# Heat current and energy correlations in a chain of nanomechanical resonators

## Problem

I consider a row of $N$ = 99 identical silicon nanomechanical resonators between a reservoir at $T_a$ = 300 K and a reservoir at $T_b$ = 77 K. Each resonator is one classical harmonic mode with energy $e_i\ge 0$. I take the coupling to be weak, in the sense that the total energy is the sum of the $e_i$, and I model the exchange of energy by the Kipnis–Marchioro–Presutti (KMP) rule:

- On each bond $(i,i+1)$, events occur as an independent Poisson process of rate $\gamma$.
- At an event the pair energy $s=e_i+e_{i+1}$ is redistributed as $e_i'=ps$ and $e_{i+1}'=(1-p)s$, with a new $p$ drawn uniformly from $[0,1]$.
- The reservoirs are two extra sites, $0$ and $L=N+1$. Before each event on an end bond, the energy of the reservoir site is drawn afresh from an exponential distribution with mean $\theta_a=k_BT_a$ or $\theta_b=k_BT_b$.

I assume an event rate $\gamma$ = 5000 s⁻¹ and a spacing $\ell$ = 500 nm between resonators. No material constant of silicon enters, and all results are those of this model. I want to find:

1. the equilibrium distribution, the diffusion coefficient $D$ and the mobility $\sigma$;
2. the stationary temperature profile and heat current;
3. the sign and size of the energy covariance of resonators $i$ = 40 and $j$ = 60;
4. the same covariance from macroscopic fluctuation theory;
5. the contribution of the correlations to the variance of the total energy.

My notation is $m_i=\langle e_i\rangle$, $\Delta=\theta_a-\theta_b$, $x=i/L$ and $y=j/L$. I define the local temperature by $T_i=m_i/k_B$ and count currents as positive from $a$ to $b$. The data give $L$ = 100, $\theta_a$ = 25.85 meV, $\theta_b$ = 6.64 meV and $\Delta$ = 19.22 meV.

## Solution

### 1. Equilibrium and transport coefficients

A harmonic mode of angular frequency $\omega$ and energy $e$ encloses the phase-space area $2\pi e/\omega$. Its density of states is therefore constant, and the uniform split is the microcanonical distribution of a pair at fixed $s$.

Let two neighbours have independent exponential energies with the same mean $\theta$. In the variables $s$ and $p=e_i/s$ the Jacobian has magnitude $s$, so

$$
\theta^{-2}e^{-(e_i+e_{i+1})/\theta}\,de_i\,de_{i+1}=\theta^{-2}s\,e^{-s/\theta}\,ds\,dp .
$$

The fraction $p$ is already uniform and independent of $s$, and redrawing it changes nothing. The same argument covers the end bonds when $\theta_a=\theta_b=\theta$. The product of exponentials is thus invariant in equilibrium, with a variance per site $\chi=\theta^2$.

One event carries the energy

$$
q=e_i-e_i'=(1-p)\,e_i-p\,e_{i+1}
$$

from site $i$ to site $i+1$. Since $p$ has mean $1/2$, the mean current in any state is

$$
J_i=\gamma\langle q\rangle=\frac{\gamma}{2}(m_i-m_{i+1})=-\kappa\,\frac{T_{i+1}-T_i}{\ell},\qquad \kappa=\frac{\gamma k_B\ell}{2}. \tag{1}
$$

This is Fourier's law, with a conductivity independent of temperature. In one dimension the current is a power, so $\kappa$ has the unit W m/K. Energy conservation gives

$$
\frac{dm_i}{dt}=J_{i-1}-J_i=D\,(m_{i-1}-2m_i+m_{i+1}),\qquad D=\frac{\gamma}{2}, \tag{2}
$$

where I measure lengths in units of $\ell$ and set $m_0=\theta_a$, $m_L=\theta_b$.

I define the mobility as the strength of the current noise in equilibrium, $\sigma=\gamma\langle q^2\rangle$. With $\langle p^2\rangle=\langle(1-p)^2\rangle=1/3$, $\langle p(1-p)\rangle=1/6$ and $\langle e_i^2\rangle=2\theta^2$,

$$
\sigma=\gamma\left(\frac23+\frac23-\frac13\right)\theta^2=\gamma\theta^2=2D\chi . \tag{3}
$$

The last equality is the Einstein relation. In units with $\gamma=k_B=1$, the coefficients are $D=1/2$ and $\sigma=T^2$. With my data:

- $D$ = 2500 s⁻¹, or $D\ell^2$ = 6.25 × 10⁻¹⁰ m²/s in laboratory units;
- $\kappa$ = 1.73 × 10⁻²⁶ W m/K;
- $\sigma$ = 3.34 × 10⁶ meV²/s at $T_a$ and 2.20 × 10⁵ meV²/s at $T_b$.

### 2. Dual walkers and the stationary profile

To obtain the stationary moments I place $n_i$ walkers on site $i$ and associate with them the function

$$
F_{\mathbf n}=\theta_a^{\,n_0}\,\theta_b^{\,n_L}\prod_{i=1}^{N}\frac{e_i^{\,n_i}}{n_i!}.
$$

Suppose an interior bond holds $n$ walkers, $k$ of them on its left site. The beta integral and the binomial theorem give the average of their factor after an event:

$$
\int_0^1\frac{(ps)^k\,[(1-p)s]^{n-k}}{k!\,(n-k)!}\,dp=\frac{s^n}{(n+1)!}=\frac{1}{n+1}\sum_{l=0}^{n}\frac{e_i^{\,l}}{l!}\,\frac{e_{i+1}^{\,n-l}}{(n-l)!}. \tag{4}
$$

An event acting on the energies therefore has the same average effect as an event that redistributes the walkers uniformly over the $n+1$ possible splits.

On the left end bond I use (4) with $k=0$ and $n=n_1$. The reservoir draw turns $e_0^{\,l}/l!$ into $\theta_a^{\,l}$, so the $l$ walkers sent to site $0$ are absorbed, each with weight $\theta_a$. The right end works in the same way with $\theta_b$. Thus $\langle F_{\mathbf n}\rangle$ obeys the backward equation of the walker process, which is the duality I need.

I can label the walkers by generating the split in two stages: draw $p$, then send each walker of the bond independently to the left site with probability $p$. This reproduces the uniform split, because

$$
\int_0^1\binom{n}{l}p^l(1-p)^{n-l}\,dp=\frac{1}{n+1}.
$$

Each labelled walker, watched alone, then hops to either neighbour at rate $\gamma/2$. By the gambler's-ruin result, a walker starting at $i$ is absorbed with probability one, at $b$ with probability $x$ and at $a$ with probability $1-x$. At long times, for initial energies with finite moments,

$$
\Big\langle\prod_{i=1}^{N}\frac{e_i^{\,n_i}}{n_i!}\Big\rangle=\mathbb E\big[\theta_a^{\,n_a}\theta_b^{\,n_b}\big], \tag{5}
$$

where $n_a$ and $n_b$ are the numbers of walkers finally absorbed at the two ends. For one walker, (5) and (1) give

$$
T_i=T_a(1-x)+T_b\,x,\qquad J=\frac{\gamma\Delta}{2L}. \tag{6}
$$

This linear profile also makes the right side of (2) vanish. The temperature falls by 2.23 K per site, and the two chosen resonators have $T_i$ = 210.8 K and $T_j$ = 166.2 K. The current is

$J$ = (5000 s⁻¹)(3.08 × 10⁻²¹ J)/(2 × 100) = 7.70 × 10⁻²⁰ W.

### 3. Two walkers and the covariance

For two walkers I set $G_{ij}=\langle e_ie_j\rangle$ for $i<j$ and $G_{ii}=\langle e_i^2\rangle/2$. Once a walker is absorbed, the other moves alone. The boundary values are therefore $G_{ij}=m_im_j$ whenever $i=0$ or $j=L$.

By (4), a walker alone on a bond crosses it with probability $1/2$ per event, and two walkers sharing a bond take each of three splits with probability $1/3$. Hence $dG/dt=\gamma\mathcal LG$, with

$$
\begin{aligned}
(\mathcal LG)_{ij}&=\tfrac12\,(G_{i-1,j}+G_{i+1,j}+G_{i,j-1}+G_{i,j+1}-4G_{ij}),\qquad j\ge i+2,\\
(\mathcal LG)_{i,i+1}&=\tfrac12\,(G_{i-1,i+1}+G_{i,i+2}-2G_{i,i+1})+\tfrac13\,(G_{ii}+G_{i+1,i+1}-2G_{i,i+1}),\\
(\mathcal LG)_{ii}&=\tfrac13\,(G_{i-1,i-1}+G_{i-1,i}+G_{i,i+1}+G_{i+1,i+1}-4G_{ii}).
\end{aligned} \tag{7}
$$

I write $G_{ij}=m_im_j+C_{ij}$. For $i<j$, $C_{ij}$ is the covariance I am after, while on the diagonal $\operatorname{Var}e_i=m_i^2+2C_{ii}$. On the boundary $C$ vanishes.

With the energy step $g=\Delta/L$, the product $m_im_j$ gives $0$, $-g^2/6$ and $2g^2/3$ in the three lines of (7). A product of local exponential distributions is therefore not stationary when $\Delta\ne0$. To cancel these sources I try

$$
\tilde C_{ij}=A\,i(L-j)+B\,\delta_{ij},
$$

which gives $0$, $[4B-A(L-1)]/6$ and $-[A(L+2)+2B]/3$ in the same three lines. Stationarity requires

$$
4B-A(L-1)=g^2,\qquad A(L+2)+2B=2g^2,
$$

and so

$$
A=\frac{g^2}{L+1},\qquad B=\frac{g^2L}{2(L+1)} .
$$

The trial function vanishes on the boundary except at the corners $(0,0)$ and $(L,L)$, where it equals $B$. The difference $C-\tilde C$ thus solves the homogeneous equations with the value $-B$ at these corners and zero on the rest of the boundary.

Such a solution is the expected boundary value at the point where the pair of walkers first reaches the boundary. That point is one of the two corners when both walkers are absorbed in the same event. Calling the probability of this $h_{ij}$, I have $C-\tilde C=-Bh$, or

$$
C_{ij}=\frac{\Delta^2}{L+1}\left[x(1-y)+\frac{\delta_{ij}-h_{ij}}{2L}\right],\qquad 1\le i\le j\le N. \tag{8}
$$

Under the rules of the problem this holds for every $N$ and every pair of reservoir temperatures.

**Bounds and sign.** Joint absorption at $a$ requires the walker from $j$ to end there, which has probability $1-y$. Joint absorption at $b$ requires the walker from $i$ to end there, which has probability $x$. Hence

$$
0\le h_{ij}<x+1-y,
$$

where the upper inequality is strict because the walkers can also reach the same end in separate events. For $i<j$ and $\Delta\neq0$ it follows that

$$
\frac{\Delta^2}{L+1}\left[x(1-y)-\frac{x+1-y}{2L}\right]<C_{ij}\le\frac{\Delta^2}{L+1}\,x(1-y). \tag{9}
$$

With $v=L-j\ge1$, the bracket on the left equals $[i(v-1)+v(i-1)]/(2L^2)$, which is non-negative. Every pair of distinct resonators is therefore positively correlated, whichever reservoir is hotter. For $L\to\infty$ at fixed $x<y$, the two bounds have the same leading term:

$$
\langle e_ie_j\rangle_c\equiv C_{ij}=\frac{k_B^2(T_a-T_b)^2}{L}\,x(1-y)+O(L^{-2}). \tag{10}
$$

**A check on a short chain.** For $N=3$, the six homogeneous equations for $h$ give $h_{13}$ = 0.06897, and (8) gives $C_{13}/\Delta^2$ = 0.01078. Solving the stationary equations for $\langle e_ie_j\rangle$ directly from the exchange rule, without walkers, I get 0.01078.

**Numbers.** For the chosen pair in the long chain, $x$ = 0.40 and $y$ = 0.60. The ingredients of (9) are $\Delta^2/(L+1)$ = 3.656 meV², $x(1-y)$ = 0.160 and $(x+1-y)/(2L)$ = 0.0040. They give

0.570 meV² < $C_{ij}$ ≤ 0.585 meV².

Equivalently, $C_{ij}/k_B^2$ lies between 76.81 K² and 78.78 K². For the variances I use (8) with $0\le h_{ii}\le1$. The correlation coefficient $C_{ij}/\sqrt{\operatorname{Var}e_i\,\operatorname{Var}e_j}$ then lies between 0.00218 and 0.00223.

### 4. The macroscopic calculation

I now take fluctuating hydrodynamics as the premise. For a conserved density $\rho(x,\tau)$, with $\tau=t/L^2$, it reads

$$
\partial_\tau\rho=D\,\partial_x^2\rho-\partial_x\Big[\sqrt{\sigma(\rho)/L}\;\xi\Big],
$$

where $\xi$ is Gaussian white noise of unit strength in $x$ and $\tau$. I take $D$ constant and $\sigma$ at most quadratic in $\rho$, with $\sigma=2D\chi$. The reservoirs fix a linear mean profile $\bar\rho(x)$ with total drop $\Delta\rho$. Linearising about this profile, I find that the stationary equal-time covariance $S(x,y)$ obeys

$$
D(\partial_x^2+\partial_y^2)S+\frac1L\,\partial_x\partial_y\big[\sigma(\bar\rho)\,\delta(x-y)\big]=0 .
$$

I separate the local-equilibrium part by writing $S=\chi(\bar\rho)\,\delta(x-y)/L+c(x,y)$, with $c=0$ at the reservoirs. Because $\sigma=2D\chi$, the terms containing the delta function combine into $(D/L)(\partial_x+\partial_y)^2[\chi\,\delta(x-y)]$. The operator $\partial_x+\partial_y$ annihilates any function of $x-y$, and $d^2\chi/dx^2=\sigma''(\Delta\rho)^2/(2D)$, where primes denote derivatives with respect to $\rho$. Therefore

$$
(\partial_x^2+\partial_y^2)\,c=-\frac{\sigma''(\Delta\rho)^2}{2DL}\,\delta(x-y).
$$

The function $\min(x,y)\,[1-\max(x,y)]$ vanishes at the ends, and each of its two second derivatives $\partial_x^2$ and $\partial_y^2$ equals $-\delta(x-y)$. The solution is thus

$$
c(x,y)=\frac{\sigma''(\Delta\rho)^2}{4DL}\,x(1-y),\qquad x<y. \tag{11}
$$

The sign of the correlation is the sign of $\sigma''$. For the resonators $\rho=\theta$ and $\Delta\rho=\Delta$, while (2) and (3) give $D=\gamma/2$ and $\sigma''=2\gamma$. Then $\sigma''/(4D)=1$, the rate $\gamma$ cancels, and (11) reproduces the leading term of (10). Numerically,

$c$ = (19.22 meV)² × 0.160/100 = 0.591 meV².

This exceeds the upper bound in (9) by the factor $(L+1)/L$, which tends to one for a long chain.

The covariance falls only linearly from its peak near $i=j$ towards each reservoir, so the correlation extends over the whole chain. The figure shows the two bounds (9) and the macroscopic result (11) against $i\ne j$, with $x$ and $y$ exchanged for $i>j$, at fixed $j$ = 60, $N$ = 99, $T_a$ = 300 K and $T_b$ = 77 K. The exact covariance lies in the narrow strip between the bounds, and the macroscopic curve runs just above it.

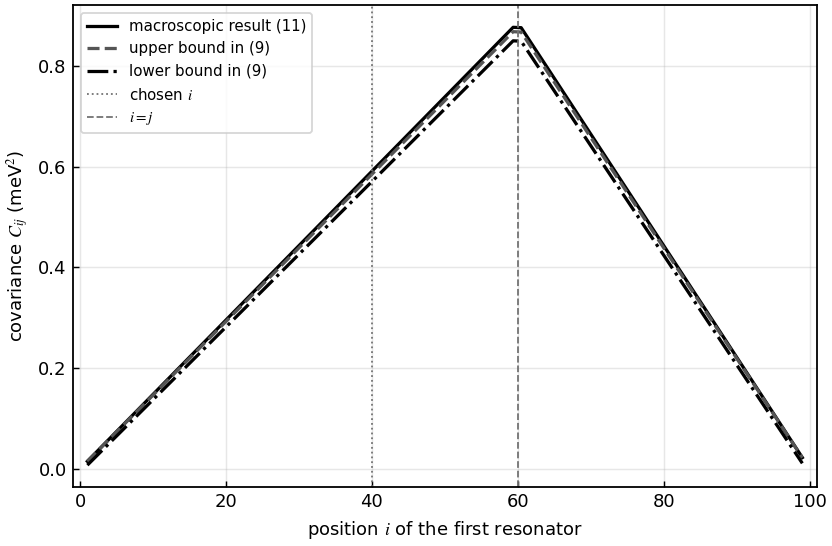

### 5. Variance of the total energy

For $E=\sum_ie_i$, the definitions of section 3 give

$$
\operatorname{Var}E=V_0+V,\qquad V_0=\sum_{i=1}^Nm_i^2,\qquad V=2\sum_{i\le j}C_{ij}.
$$

Here $V_0$ is the variance that independent exponential energies with the profile (6) would have. Summing the squares gives

$$
V_0=(L-1)\left[\theta_a\theta_b+\frac{2L-1}{6L}\,\Delta^2\right].
$$

To bound $V$ I need two sums over $1\le i\le j\le L-1$:

$$
\sum_{i\le j}i(L-j)=\frac{(L+2)(L+1)L(L-1)}{24},\qquad \sum_{i\le j}\frac{i+L-j}{L}=\frac{L^2-1}{3}.
$$

Inserting the two bounds on $h_{ij}$ into (8), I obtain $V_-<V\le V_+$, with

$$
V_+=\Delta^2\,\frac{L-1}{L}\left[\frac{L+2}{12}+\frac{1}{L+1}\right],\qquad V_-=V_+-\Delta^2\,\frac{L-1}{3L}.
$$

The data give $V_0$ = 2.91 × 10⁴ meV², $V_-$ = 2990 meV² and $V_+$ = 3110 meV². The variance of the total energy exceeds its local-equilibrium value by between 10.3 % and 10.7 %.

Each covariance at fixed $x<y$ is of order $1/L$, but there are of order $L^2$ pairs, so $V$ grows in proportion to $L$, as $V_0$ does. Both bounds behave as $L\Delta^2/12$, and

$$
\lim_{L\to\infty}\frac{V}{V_0}=\frac{(T_a-T_b)^2}{4\,(T_a^2+T_aT_b+T_b^2)} .
$$

Between 300 K and 77 K the relative excess therefore tends to 10.4 % as the chain grows, independently of the assumed rate and spacing.